## Point-to-set length and entropic droplet barrier

### Hard spheres in a pinned cavity

Take an equilibrium configuration of polydisperse hard spheres in $d\ge 2$ dimensions, with mean diameter $\sigma$, packing fraction $\phi$ and a fixed distribution of diameters. Pin every sphere whose centre lies outside a ball of radius $R$, and let the spheres inside move. A *state* of this cavity is a pattern of mean density, specified without regard to which sphere occupies which site. Configurations that differ by an exchange of spheres but have the same pattern belong to the same state. The state in which the cavity was prepared is the *reference state*.

Let $\Omega_d$ be the volume of the unit ball, so that the cavity has volume $\Omega_dR^d$ and surface $d\,\Omega_dR^{d-1}$, with $\Omega_3=4\pi/3$. We define the entropic droplet model of random first-order transition (RFOT) theory by the following premises, adopted for radii of at least $\sigma$.

1. **Counting.** Besides the reference state, the cavity admits $M(R)=\exp(\Omega_ds_cR^d/k_B)$ other states, where $s_c>0$ is the configurational entropy per unit volume. Each has the same bulk partition function as the reference state.
2. **Mismatch.** The reference state fits the pinned wall at no cost. Every other state pays the free energy $d\,\Omega_d\Upsilon R^\theta$, with $\Upsilon>0$ and $0<\theta\le d-1$. The exponent $\theta$ is a parameter of the model. The coefficient $\Upsilon$ has the dimension of energy divided by length to the power $\theta$, and is a surface tension when $\theta=d-1$.
3. **Overlap.** The overlap of the cavity with its initial pattern is normalised to 1 in the reference state and to 0 in each of the other states.

The Boltzmann factor of a hard-sphere configuration is 1 if no two spheres intersect and 0 otherwise. The ratio of the partition functions of two states of the same spheres is therefore a ratio of volumes in configuration space, and it does not contain the temperature $T$. The mismatch cost is then a loss of entropy multiplied by $T$, so that $\Upsilon/k_BT$ and $s_c$ are functions of $\phi$ that do not depend on $T$. We keep $T$ in the formulas so that they also hold for any thermal liquid that satisfies the premises.

### Two levels: the length

The $M$ mismatched states have equal weights and can be collected into one degenerate level. The cavity is then a two-level system. With the weight of the reference state set to 1, its partition function is

$$
Z=1+M(R)\,e^{-d\,\Omega_d\Upsilon R^\theta/k_BT}=1+e^{-f(R)},
$$

where $f=F/k_BT$ and

$$
F(R)=d\,\Omega_d\Upsilon R^\theta-\Omega_dTs_cR^d . \tag{1}
$$

Each single mismatched state lies above the reference state in free energy. The negative term in Eq. (1) comes from their number, so the force that drives the rearrangement is entropic.

By premise 3 the mean overlap $q$ equals the probability of the reference state:

$$
q(R)=\frac{1}{1+e^{-f(R)}} . \tag{2}
$$

We define the *point-to-set length* $\xi$ as the radius at which the reference state is as probable as all the mismatched states of the cavity together. In the two-level system this means $q=1/2$, or $F(\xi)=0$. Dividing Eq. (1) by $\Omega_dR^\theta$ and setting the result to zero gives

$$
\boxed{\;\xi=\left(\frac{d\,\Upsilon}{Ts_c}\right)^{1/(d-\theta)}\;} \tag{3}
$$

Because $\theta<d$, this is the single positive root. For $R<\xi$ the mismatch term is the larger one, $F>0$ and $q>1/2$: the wall holds the cavity in its initial pattern. For $R>\xi$ the entropy term is the larger one and $q<1/2$.

At $R=\xi$ the two terms of $f$ have a common magnitude,

$$
\Lambda=\frac{\Omega_ds_c\,\xi^d}{k_B}=\frac{d\,\Omega_d\Upsilon\,\xi^\theta}{k_BT}=\ln M(\xi). \tag{4}
$$

In terms of the scaled radius $x=R/\xi$, the free energy becomes

$$
f=\Lambda\,(x^\theta-x^d). \tag{5}
$$

For given $d$ and $\theta$, the number $\Lambda$ therefore fixes the whole overlap curve. Differentiating Eq. (2) gives $dq/dx=q(1-q)\,df/dx$. At $x=1$ we have $q(1-q)=1/4$ and $df/dx=-(d-\theta)\Lambda$. The relative width of the crossover, defined as the inverse magnitude of the slope at that point, is

$$
w=\left|\frac{dq}{dx}\right|_{x=1}^{-1}=\frac{4}{(d-\theta)\Lambda}. \tag{6}
$$

As $\Lambda\to\infty$ at fixed $x$, Eqs. (2) and (5) give $q\to1$ for $x<1$ and $q\to0$ for $x>1$. The overlap then becomes a step at $R=\xi$.

### Three levels: the barrier

A rate of rearrangement requires a path between the two levels, which we supply by a further premise.

4. **Path.** The cavity changes state through the growth of one droplet, concentric with the cavity. A droplet of radius $\rho$ is a ball in a mismatched state surrounded by the reference state, and premises 1 and 2 apply to it with $\rho$ in place of $R$.

The droplets of radius $\rho$ then have the total weight $e^{-f(\rho)}$ relative to the reference state. The derivative of their free energy is

$$
F'(\rho)=d\,\Omega_d\,\rho^{\theta-1}\left(\theta\Upsilon-Ts_c\,\rho^{d-\theta}\right).
$$

It changes sign once, from positive to negative, at the critical radius

$$
R^*=\left(\frac{\theta\,\Upsilon}{Ts_c}\right)^{1/(d-\theta)}=\left(\frac{\theta}{d}\right)^{1/(d-\theta)}\xi , \tag{7}
$$

which is smaller than $\xi$. Substituting $Ts_c(R^*)^{d-\theta}=\theta\Upsilon$ into Eq. (1) gives the height of the maximum, $\Delta F=F(R^*)=(d-\theta)\,\Omega_d\Upsilon\,(R^*)^\theta$, or

$$
\boxed{\;\Delta F=(d-\theta)\,\Omega_d\,\Upsilon\left(\frac{\theta\,\Upsilon}{Ts_c}\right)^{\theta/(d-\theta)}\;} \tag{8}
$$

With Eqs. (4) and (7), the reduced barrier $f^*=\Delta F/k_BT$ is a fixed fraction of $\Lambda$:

$$
f^*=\left(1-\frac{\theta}{d}\right)\left(\frac{\theta}{d}\right)^{\theta/(d-\theta)}\Lambda . \tag{9}
$$

The same number $\Lambda$ thus controls the sharpness of the static crossover and the height of the barrier.

The smallest kinetic model that contains this barrier has three levels. For a cavity with $R>R^*\ge\sigma$ they are:

| Level | Content | Weight |
|---|---|---|
| 0 | reference state | $1$ |
| 1 | droplets of radius $R^*$ | $e^{-f^*}$ |
| 2 | mismatched states of the whole cavity | $e^{-f(R)}$ |

The added level does not change the ratio of the weights of levels 2 and 0. These two levels are still equally probable at the radius given by Eq. (3).

Assume Markovian transitions between neighbouring levels, and let level 1 decay into each of its neighbours at a constant rate $\Gamma$. Detailed balance then fixes the rate from 0 to 1 as $\Gamma u$ and the rate from 2 to 1 as $\Gamma v$, where

$$
u=e^{-f^*},\qquad v=e^{f(R)-f^*}.
$$

Both numbers are less than 1, since $f^*$ is positive and is the maximum of $f$. The probabilities of the three levels obey the master equation

$$
\frac{d}{dt}\begin{pmatrix}P_0\\P_1\\P_2\end{pmatrix}
=\Gamma\begin{pmatrix}-u&1&0\\u&-2&v\\0&1&-v\end{pmatrix}
\begin{pmatrix}P_0\\P_1\\P_2\end{pmatrix}. \tag{10}
$$

Solutions proportional to $e^{-\lambda\Gamma t}$ exist when

$$
\lambda\left[\lambda^2-(2+u+v)\lambda+u+v+uv\right]=0 .
$$

The root $\lambda=0$ belongs to the equilibrium distribution. The discriminant of the quadratic factor reduces to $4+(u-v)^2$, so the other two roots are

$$
\lambda_\pm=\frac{2+u+v\pm\sqrt{4+(u-v)^2}}{2}. \tag{11}
$$

We define the relaxation time by the slower decay, $\tau=1/(\Gamma\lambda_-)$.

**Cavity of radius $\xi$.** Here $f(R)=0$ and $v=u$, so that $\lambda_-=u$ and $\lambda_+=2+u$. Subtracting the third row of Eq. (10) from the first gives a closed equation for $P_0-P_2$. The second row closes on using $P_0+P_2=1-P_1$. For a cavity that starts in the reference state, the solutions are

$$
P_0-P_2=e^{-u\Gamma t},\qquad
P_1=\frac{u}{2+u}\left[1-e^{-(2+u)\Gamma t}\right].
$$

The fast mode fills the droplet level, and the slow mode equalises the probabilities of levels 0 and 2. The relaxation time is

$$
\boxed{\;\tau=\Gamma^{-1}\,e^{\Delta F/k_BT}\qquad(R=\xi)\;} \tag{12}
$$

This holds in the three-level model for any height of the barrier.

**Larger cavities.** For $R\ge\xi$ we have $0<v\le u$. The slow root increases with $v$, because

$$
\frac{\partial\lambda_-}{\partial v}=\frac12\left[1+\frac{u-v}{\sqrt{4+(u-v)^2}}\right]>0 .
$$

It therefore lies between its values at $v=0$ and at $v=u$. The inequality $\sqrt{4+u^2}\le2+u^2/4$ shows that the value at $v=0$ is at least $u/2-u^2/8$. Hence

$$
e^{f^*}\le\Gamma\tau\le\frac{2\,e^{f^*}}{1-u/4}\qquad(R\ge\xi). \tag{13}
$$

Since $u<1$, enlarging the cavity beyond $\xi$ changes the relaxation time of the model by less than a factor $8/3$. The exponent stays equal to the barrier of Eq. (8).

### Dependence on the configurational entropy

At fixed $\Upsilon/T$, Eqs. (3), (4), (8) and (9) give the scaling laws

$$
\xi\propto s_c^{-1/(d-\theta)},\qquad
\frac{\Delta F}{k_BT}\propto\xi^\theta\propto s_c^{-\theta/(d-\theta)} . \tag{14}
$$

To express them through the packing fraction, assume that the reduced mismatch coefficient $\gamma$ is constant and that the configurational entropy vanishes linearly at a Kauzmann packing fraction $\phi_K$:

$$
\gamma=\frac{\Upsilon\sigma^\theta}{k_BT},\qquad
\frac{s_c\sigma^d}{k_B}=s_0\,(\phi_K-\phi),\qquad \phi<\phi_K . \tag{15}
$$

The length then diverges as $(\phi_K-\phi)^{-1/(d-\theta)}$ and the barrier as $(\phi_K-\phi)^{-\theta/(d-\theta)}$. By Eqs. (6) and (9), the relative width $w$ vanishes in inverse proportion to the barrier.

**The case $\theta=d/2$.** The barrier is inversely proportional to $s_c$ when $\theta/(d-\theta)=1$, an equation whose solution is $\theta=d/2$. For this exponent,

$$
\xi=\left(\frac{d\,\Upsilon}{Ts_c}\right)^{2/d},\qquad
\Delta F=\frac{d^2\,\Omega_d\Upsilon^2}{4\,Ts_c},\qquad
f^*=\frac{\Lambda}{4}. \tag{16}
$$

Equation (12) takes the Adam–Gibbs form

$$
\ln(\Gamma\tau)=\frac{A}{Ts_c},\qquad A=\frac{d^2\,\Omega_d\Upsilon^2}{4\,k_BT}. \tag{17}
$$

The barrier grows as $\xi^{d/2}$, the square root of the volume that rearranges. For hard spheres obeying Eq. (15), $A$ is proportional to $T$ and the temperature cancels. The result is a Vogel–Fulcher law in the packing fraction,

$$
\ln(\Gamma\tau)=\frac{B}{\phi_K-\phi},\qquad B=\frac{d^2\,\Omega_d\gamma^2}{4s_0},
$$

together with $\xi\propto(\phi_K-\phi)^{-2/d}$. For a thermal liquid, suppose instead that $s_c$ vanishes linearly at a temperature $T_K>0$ while $\Upsilon$ tends to a finite, nonzero value. Equations (16) and (17) then give $\xi\propto(T-T_K)^{-2/d}$ and $\ln(\Gamma\tau)\propto(T-T_K)^{-1}$ as $T\to T_K$ from above.

For $\theta=d/2$ the two-level overlap curve can also be inverted in closed form. With $y=x^{d/2}$, Eqs. (2) and (5) become the quadratic equation $\Lambda(y-y^2)=\ell$, where $\ell=\ln[q/(1-q)]$. On the branch $R>R^*$, where $y>1/2$ and $\ell<\Lambda/4$, the radius at which the overlap equals $q$ is

$$
R_q=\xi\left[\frac{1+\sqrt{1-4\ell/\Lambda}}{2}\right]^{2/d}. \tag{18}
$$

**The case $\theta=2$, $d=3$.** Equation (1) becomes $F=4\pi\Upsilon R^2-\tfrac{4\pi}{3}Ts_cR^3$. This is the free energy of classical nucleation theory, with surface tension $\Upsilon$ and with $Ts_c$ as the driving force per unit volume. Equations (3), (7), (8) and (9) reduce to

$$
\xi=\frac{3\Upsilon}{Ts_c},\qquad
R^*=\frac{2\Upsilon}{Ts_c},\qquad
\Delta F=\frac{16\pi\,\Upsilon^3}{3\,(Ts_c)^2},\qquad
f^*=\frac{4\Lambda}{27}. \tag{19}
$$

With Eq. (15), the length diverges as $(\phi_K-\phi)^{-1}$ and the barrier as $(\phi_K-\phi)^{-2}$.

### Numbers for a model in three dimensions

Take $d=3$ and the assumed parameters $\gamma=$ 0.4, $s_0=$ 10 and $\phi_K=$ 0.65, with the same $\gamma$ for both exponents. The following values, computed from Eqs. (3), (4) and (6)–(8), are properties of this model.

| $\theta$ | $\phi$ | $s_c\sigma^3/k_B$ | $\xi/\sigma$ | $R^*/\sigma$ | $\Lambda$ | $w$ | $\Delta F/k_BT$ |
|---|---|---|---|---|---|---|---|
| 3/2 | 0.61 | 0.400 | 2.08 | 1.31 | 15.1 | 0.177 | 3.77 |
| 3/2 | 0.63 | 0.200 | 3.30 | 2.08 | 30.2 | 0.0884 | 7.54 |
| 3/2 | 0.64 | 0.100 | 5.24 | 3.30 | 60.3 | 0.0442 | 15.1 |
| 2 | 0.61 | 0.400 | 3 | 2 | 45.2 | 0.0884 | 6.70 |
| 2 | 0.63 | 0.200 | 6 | 4 | 181 | 0.0221 | 26.8 |
| 2 | 0.64 | 0.100 | 12 | 8 | 724 | 0.00553 | 107 |

In every row $R^*>\sigma$, as the premises require. Each step in $\phi$ halves the distance to $\phi_K$. For $\theta=3/2$ such a step multiplies the length by $2^{2/3}$ and the barrier by 2, and the Vogel–Fulcher coefficient is $B=$ 0.151. For $\theta=2$ it multiplies the length by 2 and the barrier by 4.

Compared with a cavity at $\phi=$ 0.61, cavities at $\phi=$ 0.63 and 0.64 keep their initial pattern up to larger radii and lose it over a narrower relative range, as the figure shows with the two-level overlap of Eq. (2) for $\theta=3/2$ and the same $\gamma$, $s_0$ and $\phi_K$. The curves cross $q=1/2$ at $\xi/\sigma=$ 2.08, 3.30 and 5.24. On the logarithmic axis these crossings are equally spaced, and each is twice as steep as the one before, because every step in $\phi$ halves the relative width $w$.

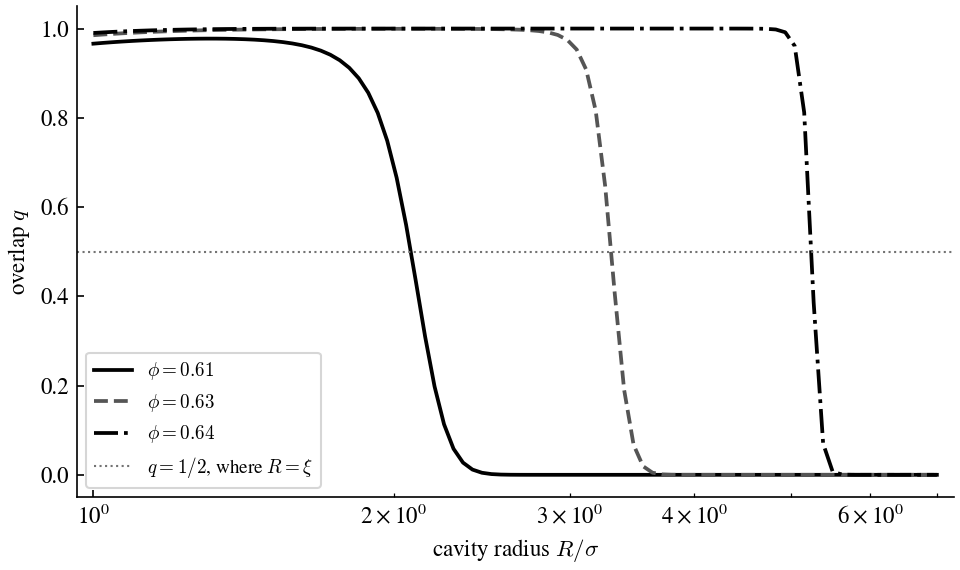

Consider the row with $\theta=3/2$ and $\phi=$ 0.63. At $R=\xi$ the reference state balances $e^\Lambda=$ 1.25 × 10¹³ mismatched states. By Eq. (18), the two-level overlap falls from $9/10$ at $R/\sigma=$ 3.13 to $1/10$ at $R/\sigma=$ 3.45. The three-level model relaxes with $\Gamma\tau=$ 1880 at $R=\xi$. In a cavity with $R/\xi=$ 1.1, Eq. (11) gives $\Gamma\tau=$ 3750, which lies within the bounds (13).

### Comparison with a droplet that grows in many steps

The general droplet picture lets the radius pass through many values on its way from zero to $\xi$. To compare it with the three-level model, take a cavity of radius $\xi$ and a chain of levels $k=0,1,\dots,N$. Level 0 is the reference state, level $N$ is the fully rearranged cavity, and the levels between them are droplets of increasing radius, one of which has the radius $R^*$. Their reduced free energies satisfy $f_0=f_N=0$ and $0\le f_k\le f^*$, and their weights are $z_k=e^{-f_k}$.

Let each downhill step occur at the rate $\Gamma$ and each uphill step at the rate fixed by detailed balance. If $r_k^\pm$ denotes the rate from $k$ to $k\pm1$, this rule reads

$$
z_kr_k^+=z_{k+1}r_{k+1}^-=\Gamma\,e^{-\max(f_k,f_{k+1})}.
$$

For $N=2$ it reproduces Eq. (10) with $v=u$.

Let $t_k$ be the mean time to reach level $k+1$ for the first time from level $k$. The system stays in level $k$ for a mean time $1/(r_k^++r_k^-)$. With probability $r_k^-/(r_k^++r_k^-)$ it then steps down, and needs the further mean time $t_{k-1}+t_k$. Solving this balance for $t_k$ gives

$$
r_k^+t_k=1+r_k^-t_{k-1},\qquad r_0^-=0 .
$$

Multiplication by $z_k$ and use of detailed balance turn it into $z_kr_k^+t_k=z_k+z_{k-1}r_{k-1}^+t_{k-1}$, whose solution is $z_kr_k^+t_k=\sum_{j=0}^kz_j$. The mean first-passage time from level 0 to level $N$ is the sum $\bar t_N$ of all the $t_k$:

$$
\Gamma\,\bar t_N=\sum_{k=0}^{N-1}e^{\max(f_k,f_{k+1})}\sum_{j=0}^{k}e^{-f_j}. \tag{20}
$$

For three levels this is $\Gamma\bar t_2=2e^{f^*}+1$, so that $\bar t_2=2\tau+1/\Gamma$ with $\tau$ from Eq. (12).

For general $N$, the inner sum in Eq. (20) lies between 1 and $k+1$, because $f_0=0$ and $f_j\ge0$. The factor in front of it is at most $e^{f^*}$, and it equals $e^{f^*}$ for the two steps adjoining the critical droplet. Keeping these two terms gives a lower bound, and replacing every term by its largest value gives an upper bound:

$$
f^*+\ln2\;\le\;\ln(\Gamma\,\bar t_N)\;\le\;f^*+\ln\frac{N(N+1)}{2}. \tag{21}
$$

In the numerical model with $\theta=2$, both $\xi$ and $R^*$ are whole multiples of $\sigma$ at the three packing fractions. The radii $\rho_k=k\sigma$ therefore form a chain of the required kind, with $N=\xi/\sigma$, and Eq. (20) gives the following times.

| $\phi$ | $N$ | $f^*$ | $\ln(\Gamma\bar t_2)$, three levels | $\ln(\Gamma\bar t_N)$, chain | Upper bound (21) |
|---|---|---|---|---|---|
| 0.61 | 3 | 6.70 | 7.40 | 7.45 | 8.49 |
| 0.63 | 6 | 26.81 | 27.50 | 27.53 | 29.85 |
| 0.64 | 12 | 107.23 | 107.93 | 107.94 | 111.59 |

The ratios $\bar t_N/\bar t_2$ are 1.05, 1.02 and 1.02. In all three cases the passage time of the chain exceeds that of the three-level model by less than a tenth.

Finally, let $s_c\to0$ at fixed $\Upsilon/T$, and let $N$ grow no faster than a power of $\xi/\sigma$. The two bounds in Eq. (21) then differ from $f^*$ by terms that grow at most as $\ln(\xi/\sigma)$, whereas $f^*$ grows as $(\xi/\sigma)^\theta$. The ratio $\ln(\Gamma\bar t_N)/f^*$ therefore tends to 1. Under premises 1–4 and the stated rule for the rates, every such chain has the point-to-set length (3) and the same leading growth of the logarithm of its passage time as the three-level model:

$$
\ln(\Gamma\,\bar t_N)\simeq\frac{\Delta F}{k_BT}\propto\xi^\theta\propto s_c^{-\theta/(d-\theta)} .
$$